The Baker–Campbell–Hausdorff series: from matrix exponentials to two displacements of a trapped ion

Conventions

A constant Hamiltonian H acting for a time t multiplies a state vector by exp(−iHt/ħ). Two such steps in succession give a product exp(X) exp(Y), in which the right-hand factor acts first. The ten problems below find a single exponent Z with exp(Z) = exp(X) exp(Y) and use it to compute the phase that two field pulses give to a trapped Ca⁺ ion.

In Problems 1 to 7, X and Y are complex square matrices of the same finite size, 1 also stands for the identity matrix, and s and t are dimensionless real parameters. The commutator is [X,Y] = XY − YX. A star marks the complex conjugate and a dagger the adjoint. The norm ‖X‖ is the largest factor by which X stretches a vector, so that ‖XY‖ ≤ ‖X‖ ‖Y‖. We write r = ‖X‖ + ‖Y‖. The degree of a term is the number of factors X and Y in it.

The exponential and the logarithm are defined by their power series:

exp(X) = 1 + X + X²/2 + X³/6 + …,
ln(1 + W) = W − W²/2 + W³/3 − …, for ‖W‖ < 1.

Powers of one matrix commute with each other. An identity between scalar power series therefore carries over to a single matrix, provided the series still converge when every term is replaced by its bound in norm. In particular, exp(ln(1 + W)) = 1 + W for ‖W‖ < 1.

The symbol ad_X denotes the linear map "take the commutator with X": ad_X V = [X,V] for any matrix V. We abbreviate A = ad_X and B = ad_Y. These maps act from right to left, so that

AY = [X,Y], A²Y = [X,[X,Y]], BAY = [Y,[X,Y]], BY = 0.

A commutator contains two products, which gives ‖ad_X‖ ≤ 2‖X‖.

Problem 1. The first correction

Show that Z = ln(exp(X) exp(Y)) exists for r < ln 2, bound its norm, and find it through degree two.

Solution. Multiply the two exponential series and subtract the identity:

W = exp(X) exp(Y) − 1 = X + Y + X²/2 + XY + Y²/2 + …

The norms of all terms add up to at most exp(r) − 1, which is less than 1 for r < ln 2. The logarithm series then converges, and bounding it term by term gives

‖Z‖ ≤ −ln(2 − exp(r)).   (1)

Through degree two, W² = X² + XY + YX + Y². In W − W²/2 the squares of X and Y cancel, and the mixed terms leave XY − (XY + YX)/2. Hence

Z = X + Y + [X,Y]/2 + terms of degree three and higher.

The first correction to the sum X + Y is a commutator, and it changes sign when the two steps are interchanged.

Problem 2. Moving a matrix through an exponential

Express exp(X) V exp(−X) through commutators, for any matrix V.

Solution. Put V(s) = exp(sX) V exp(−sX). Differentiating the left factor brings down X on the left, and differentiating the right factor brings down −X on the right:

dV(s)/ds = X V(s) − V(s) X = A V(s), with V(0) = V.

This is a linear differential equation with constant coefficients for the entries of V(s). Its unique solution is V(s) = exp(sA) V. At s = 1,

exp(X) V exp(−X) = exp(ad_X) V = V + [X,V] + [X,[X,V]]/2 + …   (2)

This is the Hadamard lemma. The exponential series of A converges for every X, so (2) needs no bound on the norm.

Problem 3. Differentiating an exponential

Let Z(t) be a continuously differentiable matrix with derivative Z′, which need not commute with Z. Find the derivative of exp(Z).

Solution. Introduce a second parameter s and define

R(s) = exp(−sZ) ∂/∂t exp(sZ), with R(0) = 0.

Differentiate with respect to s and interchange the two derivatives:

∂R/∂s = −Z exp(−sZ) ∂/∂t exp(sZ) + exp(−sZ) ∂/∂t (Z exp(sZ)).

The product rule splits the last term into two parts. The part in which the t derivative acts on exp(sZ) cancels the first term, because Z commutes with exp(−sZ). What remains is

∂R/∂s = exp(−sZ) Z′ exp(sZ) = exp(−s ad_Z) Z′,

where the last step uses (2). Integrating the series from s = 0 to s = 1 gives

exp(−Z) d/dt exp(Z) = f(ad_Z) Z′,   (3)

f(z) = (1 − exp(−z))/z = 1 − z/2 + z²/6 − z³/24 + …

Written out, the right side of (3) is Z′ − [Z,Z′]/2 + [Z,[Z,Z′]]/6 − … If Z and Z′ commute, it reduces to Z′, and the scalar rule d/dt exp(Z) = Z′ exp(Z) is recovered.

Problem 4. Every correction is a nested commutator

Take r ≤ 1/4. Switch on the second exponent gradually by defining Z(t) = ln(exp(X) exp(tY)) for 0 ≤ t ≤ 1. Derive an integral for Z = Z(1) that contains X and Y through X + Y and commutators alone.

Solution. Since exp(Z(t)) = exp(X) exp(tY), the left side of (3) equals Y. With L = ad_Z(t), the commutator map of Z(t), we obtain

f(L) Z′ = Y.

Two tasks remain: to invert f(L), and to express L through A and B.

For the inversion, introduce the scalar function ψ(μ) = μ ln(μ)/(μ − 1). Substitution shows that ψ(exp(z)) f(z) = 1. Multiplying the series of ln(1 + w)/w by 1 + w gives

ψ(1 + w) = 1 + w/2 − w²/6 + w³/12 − …,   (4)

where the coefficient of wᵏ is (−1)ᵏ⁺¹/(k(k + 1)) for k ≥ 1. With w = exp(z) − 1, the identity ψ(exp(z)) f(z) = 1 carries over to L if exp(‖L‖) − 1 < 1, that is, if ‖L‖ < ln 2. The bound (1) and the premise r ≤ 1/4 ensure this:

‖L‖ ≤ 2‖Z(t)‖ ≤ −2 ln(2 − exp(1/4)) = 0.668 < ln 2 = 0.693.

Therefore Z′ = ψ(exp(L)) Y.

For the second task, apply (2) to an arbitrary matrix V, first with Z(t) and then with its two factors:

exp(L) V = exp(X) exp(tY) V exp(−tY) exp(−X) = exp(A) exp(tB) V.

The unknown Z(t) has now disappeared from the right side of the differential equation. Integrating from Z(0) = X gives

Z = X + ∫₀¹ ψ(1 + U) Y dt, with U = exp(A) exp(tB) − 1.   (5)

Each power of U is a sum of products of A and B, and each such product acting on Y is a nested commutator. Every term of Z beyond X + Y is thus a nested commutator with a rational coefficient. The norms of the terms of U add up to at most exp(2r) − 1 ≤ 0.649, which is less than 1. The expansion of (5) therefore converges absolutely and may be sorted by degree.

Problem 5. The series through degree four

Evaluate (5) through degree four. Denote the part of degree n by Zₙ.

Solution. By (4), the integrand is Y + UY/2 − U²Y/6 + U³Y/12 − … Each factor U raises the degree by at least one, so three powers suffice. Expanding the two exponentials gives

U = (A + tB) + (A²/2 + tAB + t²B²/2) + …

Because BY = 0, we have exp(tB) Y = Y, and the first application of U is simple. Each further line follows by applying U to the line above and dropping degrees above four:

UY = AY + A²Y/2 + A³Y/6 + …,
U²Y = A²Y + tBAY + A³Y + (t/2)BA²Y + tABAY + (t²/2)B²AY + …,
U³Y = A³Y + tBA²Y + tABAY + t²B²AY + …

The integration over t replaces t by 1/2 and t² by 1/3. Degree two gives Z₂ = AY/2, in agreement with Problem 1. Degree three gives

Z₃ = (1/4 − 1/6)A²Y − BAY/12 = ([X,[X,Y]] + [Y,[Y,X]])/12,

where −[Y,[X,Y]] = [Y,[Y,X]] has been used. Four commutators occur in degree four, with these coefficients:

A³Y: 1/12 − 1/6 + 1/12 = 0
BA²Y: −1/24 + 1/24 = 0
ABAY: −1/12 + 1/24 = −1/24
B²AY: −1/36 + 1/36 = 0

Thus Z₄ = −ABAY/24. The Jacobi identity states that (AB − BA)V = [[X,Y],V]. For V = AY = [X,Y] its right side vanishes, so ABAY = BA²Y. The result is the Baker–Campbell–Hausdorff series, established here for matrices with r ≤ 1/4:

ln(exp(X) exp(Y)) = X + Y + [X,Y]/2
  + ([X,[X,Y]] + [Y,[Y,X]])/12
  − [Y,[X,[X,Y]]]/24 + …   (6)

The commutator form has a consequence for quantum evolution. Exponents of the form −iHt/ħ with Hermitian H are anti-Hermitian: X† = −X and Y† = −Y. Then [X,Y]† = [Y†,X†] = −[X,Y], so their commutator is anti-Hermitian too, and by repetition so is every term of (6). The series may be cut off after any degree, and its exponential is still unitary and conserves total probability.

Problem 6. A test on a two-level system

Let σ₊ = |1⟩⟨2| and σ₋ = |2⟩⟨1|, where |1⟩ and |2⟩ are orthonormal. Define σ₁ = σ₊ + σ₋ and σ₃ = |1⟩⟨1| − |2⟩⟨2|. For X = εσ₊ and Y = εσ₋ with 0 < ε ≤ 1/8, find Z in closed form and compare it with (6). Compute the truncation errors at ε = 0.1.

Solution. Both σ₊ and σ₋ have norm 1, so r = 2ε ≤ 1/4. Their squares vanish, and each exponential stops after its linear term:

exp(X) exp(Y) = (1 + εσ₊)(1 + εσ₋) = (1 + ε²/2) + N,

with N = εσ₁ + (ε²/2)σ₃. Since σ₁² = σ₃² = 1 and σ₁σ₃ = −σ₃σ₁, we have N² = ε² + ε⁴/4. Define θ by ε = 2 sinh(θ/2). Then cosh θ = 1 + ε²/2 and N² = sinh²θ. The product is Hermitian, with eigenvalues cosh θ ± sinh θ = exp(±θ). Its logarithm has the same eigenvectors and the eigenvalues ±θ:

Z = (θ/sinh θ)(εσ₁ + (ε²/2)σ₃).   (7)

With θ/sinh θ = 1 − ε²/6 + O(ε⁴), this expands to

Z = εσ₁ + (ε²/2)σ₃ − (ε³/6)σ₁ − (ε⁴/12)σ₃ + O(ε⁵).

For the comparison, use [σ₊,σ₋] = σ₃, [σ₊,σ₃] = −2σ₊ and [σ₋,σ₃] = 2σ₋. They give

[X,Y] = ε²σ₃,
[X,[X,Y]] = −2ε³σ₊,
[Y,[Y,X]] = −2ε³σ₋,
[Y,[X,[X,Y]]] = 2ε⁴σ₃.

Inserting these in (6) reproduces all four terms of the expansion.

The difference between (7) and a truncated series has the form c₁σ₁ + c₃σ₃ with real coefficients, and its norm is √(c₁² + c₃²). At ε = 0.1 each added degree lowers this error:

through degree one: 0.00499
through degree two: 1.67 × 10⁻⁴
through degree three: 8.32 × 10⁻⁶
through degree four: 3.33 × 10⁻⁷

Problem 7. A central commutator

Suppose that C = [X,Y] is central, meaning that it commutes with both X and Y. Find exp(X) exp(Y) without a bound on r, and find the effect of reversing the order.

Solution. In (6), each term of degree three or higher contains a commutator of X or Y with C and vanishes. This leaves X + Y + C/2. To remove the restriction on r, define G(t) = exp(tX) exp(tY). The series (2) now stops after two terms, exp(tX) Y exp(−tX) = Y + tC, so

dG/dt = XG + exp(tX) Y exp(tY) = (X + Y + tC) G, with G(0) = 1.

Next consider Q(t) = t(X + Y) + t²C/2. It commutes with its derivative X + Y + tC. By Problem 3, exp(Q) therefore obeys the same linear equation as G, with the same initial value. Uniqueness of the solution gives G = exp(Q), and at t = 1

exp(X) exp(Y) = exp(X + Y + [X,Y]/2).   (8)

The exponential of a sum of commuting matrices factorises, so the right side is exp(X + Y) exp(C/2). Interchanging X and Y changes the sign of C and gives exp(Y) exp(X) = exp(X + Y) exp(−C/2). Comparison of the two products yields

exp(X) exp(Y) = exp(Y) exp(X) exp([X,Y]).   (9)

Merging two exponentials thus costs half the commutator, and swapping them costs the whole commutator.

Problem 8. Two displacements of an oscillator

A harmonic mode has mass m, angular frequency ω, position x and momentum p, with [x,p] = iħ. Define

x₀ = √(ħ/(2mω)), p₀ = ħ/(2x₀), a = (x/x₀ + ip/p₀)/2,

so that [a,a†] = 1 and x = x₀(a + a†). For a complex number α = u + iv, the displacement operator is D(α) = exp(αa† − α*a). Find D(α₂)D(α₁) from (8), and prove the result on smooth, rapidly decreasing wave functions.

Solution. Take X = α₂a† − α₂*a and Y = α₁a† − α₁*a. The terms with two factors a, or two factors a†, drop out of the commutator:

[X,Y] = α₂α₁* − α₂*α₁ = 2iφ,

φ = Im(α₂α₁*) = u₁v₂ − v₁u₂.   (10)

This commutator is a multiple of the identity and hence central. Equations (8) and (9) then take the form

D(α₂)D(α₁) = exp(iφ) D(α₁ + α₂) = exp(2iφ) D(α₁)D(α₂).   (11)

A separate proof is needed because Problem 7 assumed finite matrices. The trace of a commutator of finite matrices is zero, so no such matrices satisfy [a,a†] = 1.

Use the coordinate ξ = x/x₀, in which p/p₀ = −2i ∂/∂ξ. The exponent of D(α) becomes ivξ − 2u ∂/∂ξ. Applying D(α) to a wave function χ(ξ) means solving

∂Ψ/∂s = (ivξ − 2u ∂/∂ξ)Ψ

from Ψ = χ at s = 0 up to s = 1. Differentiation confirms the solution Ψ = exp(isv(ξ − su)) χ(ξ − 2su). Therefore

D(α)χ(ξ) = exp(iv(ξ − u)) χ(ξ − 2u).   (12)

This operation preserves the norm. It shifts the position by 2x₀u and the momentum by 2p₀v, which is summarised by D(α)† a D(α) = a + α.

Applying (12) twice gives the function χ(ξ − 2u₁ − 2u₂) with the phase

v₂(ξ − u₂) + v₁(ξ − 2u₂ − u₁).

The single operator D(α₁ + α₂) gives the same shifted function with the phase

(v₁ + v₂)(ξ − u₁ − u₂).

The first phase minus the second is u₁v₂ − v₁u₂ = φ, independent of ξ and χ. This proves the first equality of (11). Interchanging the labels reverses the sign of φ and proves the second.

By (10), φ is the signed area of the parallelogram spanned by α₁ and α₂ in the complex plane. It is positive when the shorter rotation from α₁ to α₂ is counterclockwise, and it vanishes when the two lie on one line through the origin.

Problem 9. From a field pulse to a displacement

From here on, t is the time. The oscillator carries a charge q. A uniform electric field E along x is switched on for a duration τ, centred on the time tⱼ. During the pulse the Hamiltonian is H = ħωa†a − qEx, with the constant zero-point energy omitted. Find the evolution operator of the pulse in the rotating frame, where states are multiplied by exp(iωt a†a).

Solution. The eigenvalues of a†a are the integers 0, 1, 2, …, and a lowers the eigenvalue by one. In the rotating frame, a therefore becomes a exp(−iωt), and the term ħωa†a drops out of the Hamiltonian. The state stays constant while the field is off. While it is on, the evolution operator S obeys

dS/dt = (γa† − γ*a) S,

γ(t) = iκω exp(iωt), κ = qEx₀/(ħω).   (13)

The dimensionless pulse strength κ is the work done by the force over the length x₀, divided by one quantum ħω.

During a short time dt, the state is displaced by γ dt. By (11), adding this step to a displacement α that has already accumulated gives

D(γ dt) D(α) = exp(i Im(γα*) dt) D(α + γ dt).

Equation (13) is thus solved by S = exp(iΘ) D(α), with

dα/dt = γ, dΘ/dt = Im(γα*).

Both α and Θ are zero at the start of the pulse, t₀ = tⱼ − τ/2. The first equation gives α(t) = κ(exp(iωt) − exp(iωt₀)). Inserting this in the second gives dΘ/dt = κ²ω(1 − cos(ω(t − t₀))). At the end of the pulse,

αⱼ = 2iκ sin(ωτ/2) exp(iωtⱼ),
Θ = κ²(ωτ − sin(ωτ)).   (14)

The field and the duration set the length of the displacement, and delaying the pulse by Δt rotates the displacement in the complex plane by the angle ωΔt. The phase Θ of a single pulse does not depend on the timing. Delaying a pulse by a whole number of periods T = 2π/ω leaves its evolution operator unchanged.

Problem 10. Two pulses on a trapped Ca⁺ ion

Model one motional mode of a Ca⁺ ion as an undamped harmonic oscillator that is not coupled to other modes. The mass is given as 40 amu, and q is the elementary charge. Assume a mode frequency ω/(2π) = 1 MHz, and assume that the trap electrodes produce rectangular pulses of uniform field E = 0.2 V/m. All numerical results belong to this model.

Each pulse lasts τ = T/2. In sequence I, pulse 1 is centred on 3T/4 and pulse 2 on 2T. In sequence II, pulse 1 is delayed by two periods to 11T/4, so that it follows pulse 2.

(a) Find the two displacements and the evolution operator of each sequence.

(b) Starting from the ground state, find the mean position, the mean momentum and the mean number of quanta at t = 3T.

(c) Turn the difference between the two sequences into a measurement probability.

Solution. (a) The inputs give τ = 500 ns, x₀ = 11.2 nm and κ = 0.544. The pulses do not overlap in either sequence, and both sequences are complete at t = 3T. With ωτ = π, equation (14) gives

α₁ = 2κ, α₂ = 2iκ, Θ = πκ² = 0.928 rad.

Both displacements have the length 2κ = 1.09. The first lies along the position axis and the second along the momentum axis. The delay by two periods leaves α₁ unchanged, so the sequences consist of the same two operators in opposite orders. From (10),

φ = 4κ² = 2q²E²/(mħω³) = 1.18 rad.

By (11), the evolution operators are

S(I) = exp(2iΘ) D(α₂)D(α₁) = exp(2iΘ + iφ) D(α₁ + α₂),
S(II) = exp(2iΘ) D(α₁)D(α₂) = exp(2iΘ − iφ) D(α₁ + α₂).   (15)

(b) At t = 3T the operator exp(iωt a†a) is the identity, so the rotating frame coincides with the laboratory frame. The ground state |0⟩ satisfies a|0⟩ = 0. The relation D(α)† a D(α) = a + α, with α = 2κ(1 + i), then gives for either sequence

⟨x⟩ = 4κx₀ = 2qE/(mω²) = 24.4 nm,
⟨p⟩ = 4κp₀ = 2qE/ω,
⟨a†a⟩ = |α₁ + α₂|² = 8κ² = 2.36.

The momentum corresponds to a mean velocity ⟨p⟩/m = 0.154 m/s. The phase factors in (15) cancel from every expectation value, so no measurement on the final motional state distinguishes sequence I from sequence II.

(c) To expose the phase, let the two orders act on two parts of one superposition. Assume that the ion has two orthonormal internal states |↑⟩ and |↓⟩ that see the same trap, and work in the frame in which their free evolution is removed. Assume also that a force of the same size qE can be applied to either internal state separately, without changing that state. Apply sequence I to |↑⟩ and sequence II to |↓⟩.

Prepare the internal state |+⟩ = (|↑⟩ + |↓⟩)/√2 together with any normalised motional state |χ⟩. By (15), the final state is

exp(2iΘ) (exp(iφ)|↑⟩ + exp(−iφ)|↓⟩)/√2 ⊗ D(α₁ + α₂)|χ⟩.

The motional factor is the same in both parts and has norm 1. The single-pulse phase Θ is common to both parts as well. The relative phase is the commutator phase of (9):

2φ = 8κ² = ⟨x⟩⟨p⟩/ħ = 2.36 rad,

where ⟨x⟩ and ⟨p⟩ are the shifts found in (b). It equals the area of the rectangle spanned by the two displacements in the position–momentum plane, divided by ħ.

The overlap of the internal state with |+⟩ is (exp(iφ) + exp(−iφ))/2 = cos φ. By the Born rule, the probability of finding the ion in |+⟩ again is

P = cos²φ = 0.144.

This probability does not depend on |χ⟩, so it also holds for any statistical mixture of motional states, including a thermal one. Commuting displacements would give P = 1. The reduction to 0.144 comes from the term [X,Y]/2 of the Baker–Campbell–Hausdorff series.

As the pulse field grows, the probability falls from 1 to zero at E = 0.231 V/m, returns to 1 at E = 0.326 V/m and then oscillates ever faster, because the phase φ is proportional to E². The curve shows P = cos²φ for the fixed mass of 40 amu, ω/(2π) = 1 MHz and τ = T/2. The horizontal line is the value P = 1 for commuting displacements, and the vertical line marks the field E = 0.2 V/m used above.

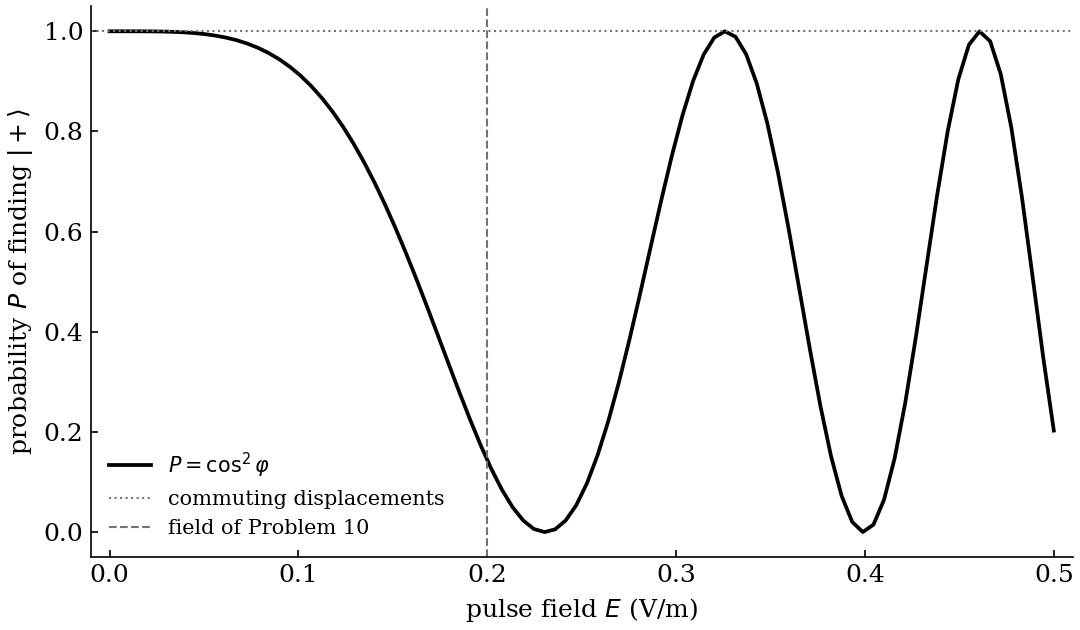

